# When does space charge grow in a GaN transferred-electron layer?

**Lecturer:** Conventions first. The electrons drift along $+x$, and $F>0$ is the magnitude of the electric field, which points along $-x$. The charge $q$ is positive, $n$ is the electron density and $\varepsilon=\varepsilon_r\varepsilon_0$. The differential mobility is $\mu_d=dv/dF$.

**Student:** A mobility is positive. Why should $\mu_d$ ever be negative?

## Problem 1: a falling velocity

**Lecturer:** Take electrons in a lower valley with mobility $\mu_1$ and in an upper valley with mobility $b\mu_1$, where $0<b<1$. Let the ratio of upper to lower population follow the local field without delay as $r=(F/F_c)^p$, with $p>0$. Find the mean velocity, its slope, and the condition for a negative slope at $F=F_c$.

**Solution.** The population fractions are $1/(1+r)$ and $r/(1+r)$, so

$$v(F)=\mu_1F\,\frac{1+br}{1+r}.$$

With $dr/dF=pr/F$ and

$$\frac{d}{dr}\frac{1+br}{1+r}=-\frac{1-b}{(1+r)^2},$$

the product rule gives

$$\mu_d=\mu_1\left[\frac{1+br}{1+r}-\frac{p(1-b)r}{(1+r)^2}\right].$$

At $F=F_c$ the ratio is $r=1$, and

$$v_0=\frac{\mu_1F_c(1+b)}{2},\qquad \mu_d=\frac{\mu_1}{4}\left[2(1+b)-p(1-b)\right].$$

The slope there is negative if $p>2(1+b)/(1-b)$.

**Student:** But each group moves faster in a higher field. How can the average slow down?

**Lecturer:** The first term in the bracket is your argument: it is the slope at fixed populations. The second term is the velocity lost because electrons move to the slower valley. The average falls when the second term is the larger one.

**Student:** So a slower upper valley alone is not enough?

**Lecturer:** Not at $F_c$. The condition also demands that the transfer be steep enough, through $p$.

## Problem 2: the equation for a small packet

**Lecturer:** A uniform layer has fully ionised donors of density $n_0$, electrons of the same density, and a uniform field $F_0$ at which $\mu_d<0$. Add a small density disturbance $\delta n(x,t)$. Neglect diffusion, trapping and generation, and let $v$ depend on the local field alone. Find the equation for $\delta n$ to first order.

**Solution.** Since the field vector is $-F$ along $x$, Gauss's law reads

$$\frac{\partial F}{\partial x}=\frac{q}{\varepsilon}(n-n_0).$$

Electron conservation reads

$$\frac{\partial n}{\partial t}+\frac{\partial (nv)}{\partial x}=0.$$

Insert $n=n_0+\delta n$, $F=F_0+\delta F$ and $v=v_0+\mu_d\,\delta F$, where $v_0=v(F_0)$, and drop products of small quantities:

$$\frac{\partial\delta n}{\partial t}+v_0\frac{\partial\delta n}{\partial x}+n_0\mu_d\frac{\partial\delta F}{\partial x}=0.$$

Gauss's law replaces $\partial\delta F/\partial x$ by $q\,\delta n/\varepsilon$. With $\mu_d=-|\mu_d|$,

$$\frac{\partial\delta n}{\partial t}+v_0\frac{\partial\delta n}{\partial x}=a\,\delta n,\qquad a=\frac{qn_0|\mu_d|}{\varepsilon}.$$

**Student:** You never mentioned the circuit. If the supply holds the voltage fixed, the field has to readjust everywhere as the packet moves.

**Lecturer:** It does, by an amount $\delta F_1(t)$ that is the same at every $x$. The equation contains $\partial\delta F/\partial x$, and a uniform term drops out of that derivative. What remains of it is $\mu_d\,\delta F_1\,\partial\delta n/\partial x$, a product of two small quantities. To first order the circuit does not change the growth of $\delta n$.

## Problem 3: where the extra electrons come from

**Student:** I object to the right-hand side. You started from conservation of electrons and ended with a packet that gains electrons.

**Lecturer:** Then let us count them. Put fixed planes $x_1<x_2$ on either side of the packet, and let $S=\int_{x_1}^{x_2}\delta n\,dx$ be its excess per area. Find $dS/dt$ from the flow through the planes alone.

**Solution.** Integrating Gauss's law across the packet gives a field step

$$F_2-F_1=\frac{qS}{\varepsilon}.$$

At both planes the density is $n_0$. The inflow is $n_0v(F_1)$ and the outflow is $n_0v(F_2)$, hence

$$\frac{dS}{dt}=n_0\left[v(F_1)-v(F_2)\right]\simeq-n_0\mu_d\,\frac{qS}{\varepsilon}=aS,$$

to first order in $S$.

**Student:** So the new members were background electrons?

**Lecturer:** Yes. For $S>0$ the field is higher ahead of the packet than behind it. With $\mu_d<0$, the electrons ahead are slower than those behind, so more enter the region than leave it. With $\mu_d>0$ the same balance gives decay at the rate $qn_0\mu_d/\varepsilon$, which is dielectric relaxation.

## Problem 4: the density-length criterion

**Lecturer:** A packet crosses a layer of length $L$. By what factor does it grow, and what must $n_0L$ be for that factor to reach $e$?

**Solution.** Follow a slice of the packet along $x=x_0+v_0t$. On this path

$$\frac{d\,\delta n}{dt}=\frac{\partial\delta n}{\partial t}+v_0\frac{\partial\delta n}{\partial x}=a\,\delta n,$$

so the slice grows as $e^{at}$. Its transit takes $L/v_0$, and the growth factor is

$$M=e^{G},\qquad G=\frac{aL}{v_0}=\frac{qn_0|\mu_d|L}{\varepsilon v_0}.$$

Take $G\ge1$ as the definition of appreciable growth. Then

$$\boxed{\,n_0L\ \ge\ \frac{\varepsilon v_0}{q|\mu_d|}\,}$$

**Student:** The choice of $e$ looks arbitrary. I might call a factor of 100 appreciable.

**Lecturer:** Then set $G\ge\ln M$ with your own $M$. The right-hand side of the criterion is multiplied by $\ln M$, and its dependence on $\varepsilon$, $v_0$ and $\mu_d$ stays the same.

**Student:** And why the product $n_0L$, not the density by itself?

**Lecturer:** The density sets the growth rate and the length sets the time available. The exponent is rate times time. At fixed $v_0$ and $\mu_d$, doubling either one doubles $G$ and therefore squares $M$.

## Problem 5: putting diffusion back

**Student:** You threw diffusion away in Problem 2. A narrow packet spreads, so your exponent must be too large.

**Lecturer:** That depends on what you measure. Add a diffusion flux $-D\,\partial n/\partial x$ with constant $D$, in an unbounded layer. Start with a Gaussian packet of standard deviation $s_0$. Find the growth of its total excess and of its peak.

**Solution.** The packet equation becomes

$$\frac{\partial\delta n}{\partial t}+v_0\frac{\partial\delta n}{\partial x}=a\,\delta n+D\frac{\partial^2\delta n}{\partial x^2}.$$

Integrate over all $x$. The derivative terms vanish because $\delta n$ vanishes far away, which leaves $dS/dt=aS$. The total excess grows by $e^{at}$ for every $D$.

The Gaussian solution is

$$\delta n=\frac{S_0e^{at}}{\sqrt{2\pi s^2}}\exp\left[-\frac{(x-v_0t)^2}{2s^2}\right],\qquad s^2=s_0^2+2Dt.$$

After the time $L/v_0$ the peak has therefore grown by

$$M_{\rm peak}=e^{G}\,\frac{s_0}{\sqrt{s_0^2+2DL/v_0}}.$$

**Student:** So I was right about the peak.

**Lecturer:** About the peak, yes. Neglecting diffusion there requires $2DL/v_0\ll s_0^2$. The exponent $G$ for the total excess needs no such condition in this unbounded layer.

## Problem 6: the GaN diode

**Lecturer:** Now a GaN diode of length 500 nm, doped to 5 × 10¹⁷ cm⁻³, with the current along the $c$ axis at 300 K. All donors are ionised, and the field is uniform when the packet enters. Does the diode meet the criterion, and by what factor does a small packet grow?

For the permittivity we use the compiled static value along $c$, $\varepsilon_r=$ 10.4 (Ioffe Institute), with the premise that the lattice polarisation follows the packet's field. The velocity law is that of Problem 1 with assumed parameters:

| Assumed parameter | Value |
|---|---|
| $\mu_1$ | 200 cm²/(V s) |
| $b$ | 0.2 |
| $p$ | 4 |
| $F_c$ | 2 × 10⁵ V/cm |

The bias is set so that $F_0=F_c$, which takes 10 V across the layer.

**Solution.** At this $b$, Problem 1 requires $p>$ 3.0, which the assumed $p$ satisfies. The velocity is $v_0=$ 2.40 × 10⁷ cm/s and the differential mobility is $\mu_d=$ −40 cm²/(V s). The threshold is

$\varepsilon v_0/(q|\mu_d|)=$ 3.45 × 10¹² cm⁻²,

while the diode has

$n_0L=$ 2.50 × 10¹³ cm⁻².

The criterion is met. The ratio of the two numbers is the exponent, $G=$ 7.25, and the growth factor is $e^G=$ 1410. The transit takes 2.08 × 10⁻¹² s.

**Student:** Suppose I shorten the diode until it fails the criterion. How short is that?

**Lecturer:** At the same doping and field, $G=1$ falls at $L=$ 69.0 nm. Halving the present length leaves a growth factor of 37.5, the square root of the original one.

The growth exponent, written for either sign of the slope as $G=-qn_0\mu_dL/(\varepsilon v_0)$, is plotted against the uniform field $F_0$ for the present length and for half of it, with the doping held at 5 × 10¹⁷ cm⁻³ and the assumed velocity law unchanged. Each curve lies above $G=1$ only within a limited band of fields, which contains $F_c$ and is narrower for the shorter layer. Further out on both sides $G$ is negative: there $\mu_d>0$, and the packet decays.

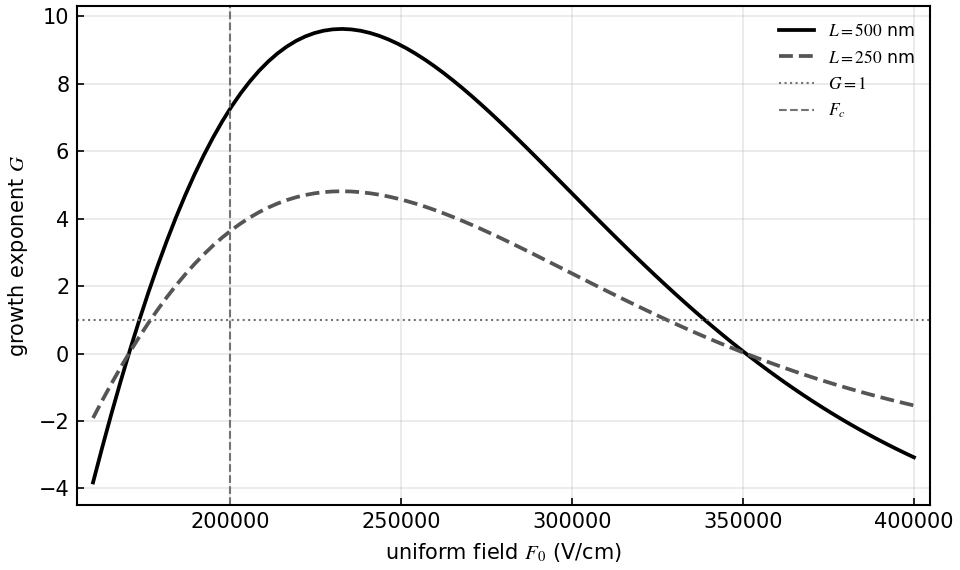

**Student:** And with diffusion?

**Lecturer:** Use Problem 5 with an assumed $D=$ 10 cm²/s and an assumed $s_0=$ 50 nm. In an unbounded layer with the same $n_0$, $v_0$ and $\mu_d$, the diffusion length $\sqrt{2DL/v_0}$ over the same time is 64.5 nm. The peak then grows by 862 instead of 1410. It still grows, and the total excess keeps the full factor.

**Student:** With a factor like that, how can you still call the packet small at the far end?

**Lecturer:** By limiting the seed. Let the final field step be an assumed fraction $\eta=$ 0.01 of $F_c$. The final excess per area is then

$$S_f=\frac{\eta\,\varepsilon F_c}{q},$$

or 1.15 × 10¹⁰ cm⁻². Dividing by the growth factor gives the largest permitted seed, 8.17 × 10⁶ cm⁻².

**Student:** That bounds the step. It does not bound $\delta F$ itself.

**Lecturer:** At fixed voltage it does. The mean of $\delta F$ over the layer is then zero, and for a packet of one sign $\delta F$ changes monotonically with $x$. A monotonic function with zero mean cannot exceed its own total change, so $|\delta F|\le\eta F_c$. At the ends of that range, $F_c(1-\eta)$ and $F_c(1+\eta)$, the magnitude of $\mu_d$ differs from its value at $F_c$ by 4.2 and 3.8 percent.

**Student:** And the density?

**Lecturer:** Without diffusion, a Gaussian of width $s_0$ carrying $S_f$ has a peak of $S_f/(\sqrt{2\pi}\,s_0)$, which is 0.18 percent of $n_0$. Both disturbances are small, as the linear equation requires.

**Student:** Then my conclusion is that this GaN diode amplifies a packet by 1410.

**Lecturer:** Say that the model diode does. The permittivity is GaN's, but $v_0$ and $\mu_d$ come from the assumed velocity law. What carries over to another velocity law, under the premises of Problem 2, is the criterion itself: compare $n_0L$ with $\varepsilon v_0/(q|\mu_d|)$ at the chosen field.